# Load-pull contours of a current- and voltage-limited transistor

## Result

Let $Z=R+jX$, with $R>0$, be the fundamental load seen by the transistor's internal current generator, and let $Y=1/Z=G+jB$. The generator's sinusoidal current and voltage amplitudes are limited to $I_m$ and $V_m$. Define

$$R_{opt}=\frac{V_m}{I_m},\qquad P_{opt}=\frac{V_mI_m}{2},\qquad q=\sqrt{1-p^2}.$$

**At the generator plane**, the contour of output power $pP_{opt}$, with $0<p<1$, consists of two arcs:

- $R=pR_{opt}$ with $|X|\le qR_{opt}$;
- $G=p/R_{opt}$ with $|B|\le q/R_{opt}$.

**At the package plane**, behind a shunt output capacitance $C$ and a series lead inductance $L$, write $z_p=Z_p/R_{opt}$, $\beta=\omega CR_{opt}>0$ and $\lambda=\omega L/R_{opt}$. The same contour consists of

$$z_p=\frac{1}{1/(p+j\xi)-j\beta}-j\lambda,\qquad |\xi|\le q,$$

$$z_p=\frac{1}{p+j(\eta-\beta)}-j\lambda,\qquad |\eta|\le q.$$

These are arcs of circles with the following centres and radii:

| Arc | Centre | Radius |
|---|---|---|
| from constant $R$ | $\dfrac{1}{2p\beta^2}+j\left(\dfrac1\beta-\lambda\right)$ | $\dfrac{1}{2p\beta^2}$ |
| from constant $G$ | $\dfrac{1}{2p}-j\lambda$ | $\dfrac{1}{2p}$ |

**Premises.** Phasors are peak values with time factor $e^{j\omega t}$. The current and voltage at the generator contain dc and the fundamental alone. The instantaneous current stays between 0 and $2I_m$, the voltage between 0 and $2V_m$, with bias at the midpoints. For each load the drive is raised until the first limit is reached. $C$ and $L$ are linear and lossless.

## Proof at the generator plane

A current amplitude $I$ gives the voltage amplitude $|Z|I$ and the mean power $RI^2/2$. The largest allowed current is the smaller of $I_m$ and $V_m/|Z|$.

If $|Z|\le R_{opt}$, current sets the limit and $P=RI_m^2/2$. Hence $p=R/R_{opt}$. On $R=pR_{opt}$, the condition $|Z|\le R_{opt}$ becomes $|X|\le qR_{opt}$.

If $|Z|\ge R_{opt}$, voltage sets the limit and $P=GV_m^2/2$. Hence $p=GR_{opt}$. On $G=p/R_{opt}$, the condition $|Y|\le1/R_{opt}$ becomes $|B|\le q/R_{opt}$.

The arcs meet at $Z=R_{opt}(p\pm jq)$. Since $GR_{opt}=(R/R_{opt})(R_{opt}/|Z|)^2$, both cases combine into

$$p=\min\left(\frac{R}{R_{opt}},\,GR_{opt}\right).$$

The product of the two entries is $R^2/|Z|^2\le1$, so $p\le1$. Equality requires $X=0$ and $R=R_{opt}$. $\square$

## Wrong attempt: contours drawn at the wrong plane

**This attempt is wrong, and so is its answer.**

An LDMOS die has $R_{opt}=$ 2 Ω at the generator. The frequency is 1 GHz and $V_m=$ 28 V, so $P_{opt}=$ 196 W. The model has an assumed output capacitance of 80 pF and an assumed lead inductance of 0.2 nH. The load is to be chosen at the package plane.

1. The load connected to the package is $Z_p$, so the generator sees $Z=Z_p$.
2. The contour for $p=$ 0.8 therefore has the arcs $\operatorname{Re}Z_p=pR_{opt}$ and $\operatorname{Re}(1/Z_p)=p/R_{opt}$.
3. These arcs meet at $Z_p=$ 1.60 $\pm\,j$ 1.20 Ω.
4. The contours shrink to $Z_p=R_{opt}$ as $p\to1$.

Wrong answer: a package load of 2 Ω receives 196 W.

## Symptom

Put $Z_p=R_{opt}$ and ask what generator voltage the claimed power needs. The capacitor adds no conductance, so

$$G=\operatorname{Re}\frac{1}{R_{opt}+j\omega L}=\frac{1}{R_{opt}(1+\lambda^2)}.$$

Delivering $P_{opt}=GV^2/2$ then requires

$$V=\sqrt{\frac{2P_{opt}}{G}}=V_m\sqrt{1+\lambda^2}.$$

This is 33.1 V, above the limit of 28 V. The answer contradicts the premise from which the contours were derived.

## Faulty line

Line 1 is faulty. The generator sees the capacitor in parallel with the series connection of lead and package load:

$$Y=j\omega C+\frac{1}{Z_p+j\omega L}.$$

Lines 2 to 4 inherit the error by applying generator-plane limits to $Z_p$.

## Mended derivation

Solve the correct relation for the package load:

$$Z_p=\frac{1}{Y-j\omega C}-j\omega L.$$

Divide by $R_{opt}$. On the constant-resistance arc $YR_{opt}=1/(p+j\xi)$, and on the constant-conductance arc $YR_{opt}=p+j\eta$. This gives the two parametric forms in the result, with their end points.

**Circle from constant $G$.** For real $\tau$ and $a>0$,

$$\left|\frac{1}{a+j\tau}-\frac{1}{2a}\right|=\frac{|a-j\tau|}{2a|a+j\tau|}=\frac{1}{2a}.$$

Set $a=p$ and $\tau=\eta-\beta$, then shift by $-j\lambda$.

**Circle from constant $R$.** With $\zeta=p+j\xi$,

$$\frac{1}{1/\zeta-j\beta}-\frac{j}{\beta}=\frac{1}{\beta^2\zeta+j\beta}=\frac{1}{\beta^2p+j(\beta+\beta^2\xi)}.$$

The preceding identity with $a=\beta^2p$ gives the circle. Adding $j/\beta-j\lambda$ places its centre as stated.

**Optimum.** Setting $YR_{opt}=1$ gives

$$z_{p,opt}=\frac{1+j\beta}{1+\beta^2}-j\lambda.$$

**Power at any package load.** Let $z_p=r+jx$ and $s=x+\lambda$. Because $C$ and $L$ are lossless, the generator's output power reaches the package load. Inserting $Y$ into the minimum formula gives

$$p=\min\left[\frac{r}{(1-\beta s)^2+\beta^2r^2},\,\frac{r}{r^2+s^2}\right].$$

For the model die, $\beta=$ 1.01 and $\lambda=$ 0.628. The correct contour for $p=$ 0.8 passes through these package loads:

| Generator load | $\operatorname{Re}Z_p$ (Ω) | $\operatorname{Im}Z_p$ (Ω) |
|---|---|---|
| $pR_{opt}$ | 0.972 | −0.475 |
| $R_{opt}/p$ | 0.969 | −0.0386 |
| $R_{opt}(p+jq)$ | 0.497 | −0.259 |
| $R_{opt}(p-jq)$ | 1.99 | −0.249 |

## Size of the error

The correct optimum has $\operatorname{Re}Z_p=$ 0.995 Ω and $\operatorname{Im}Z_p=$ −0.257 Ω. The table compares the two plots; the last column is ten times the decimal logarithm of the wrong fraction divided by the correct one.

| $\operatorname{Re}Z_p$ (Ω) | $\operatorname{Im}Z_p$ (Ω) | Wrong $p$ | Correct $p$ | Error (dB) |
|---|---|---|---|---|
| 2 | 0 | 1 | 0.717 | 1.45 |
| 1.60 | 1.20 | 0.8 | 0.372 | 3.32 |
| 1.60 | −1.20 | 0.8 | 0.503 | 2.02 |
| 0.995 | −0.257 | 0.497 | 1 | −3.03 |

At the load chosen by the wrong attempt, the model die delivers 141 W instead of the claimed 196 W. The shortfall is 55.5 W, or 1.45 dB. At the correct optimum the wrong plot errs in the other direction: it assigns the fraction 0.497 to a load that receives full power.

How does the error change with the resistance of the package load? The plot shows the correct and the wrong $p$ of the model die against $\operatorname{Re}Z_p$ at 1 GHz, with $\operatorname{Im}Z_p$ held at its correct optimum of −0.257 Ω. The correct curve peaks at 0.995 Ω and the wrong one close to $R_{opt}$, so the wrong plot underrates loads below the crossing of the curves and overrates those above it.

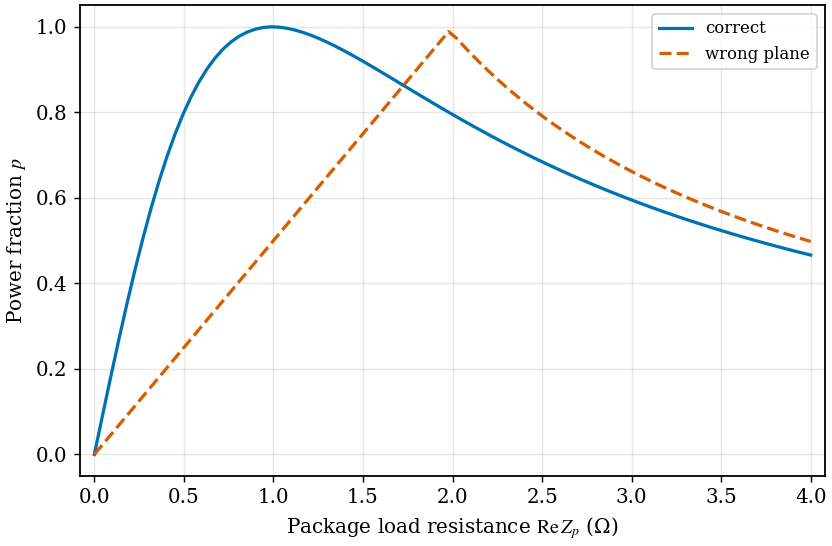

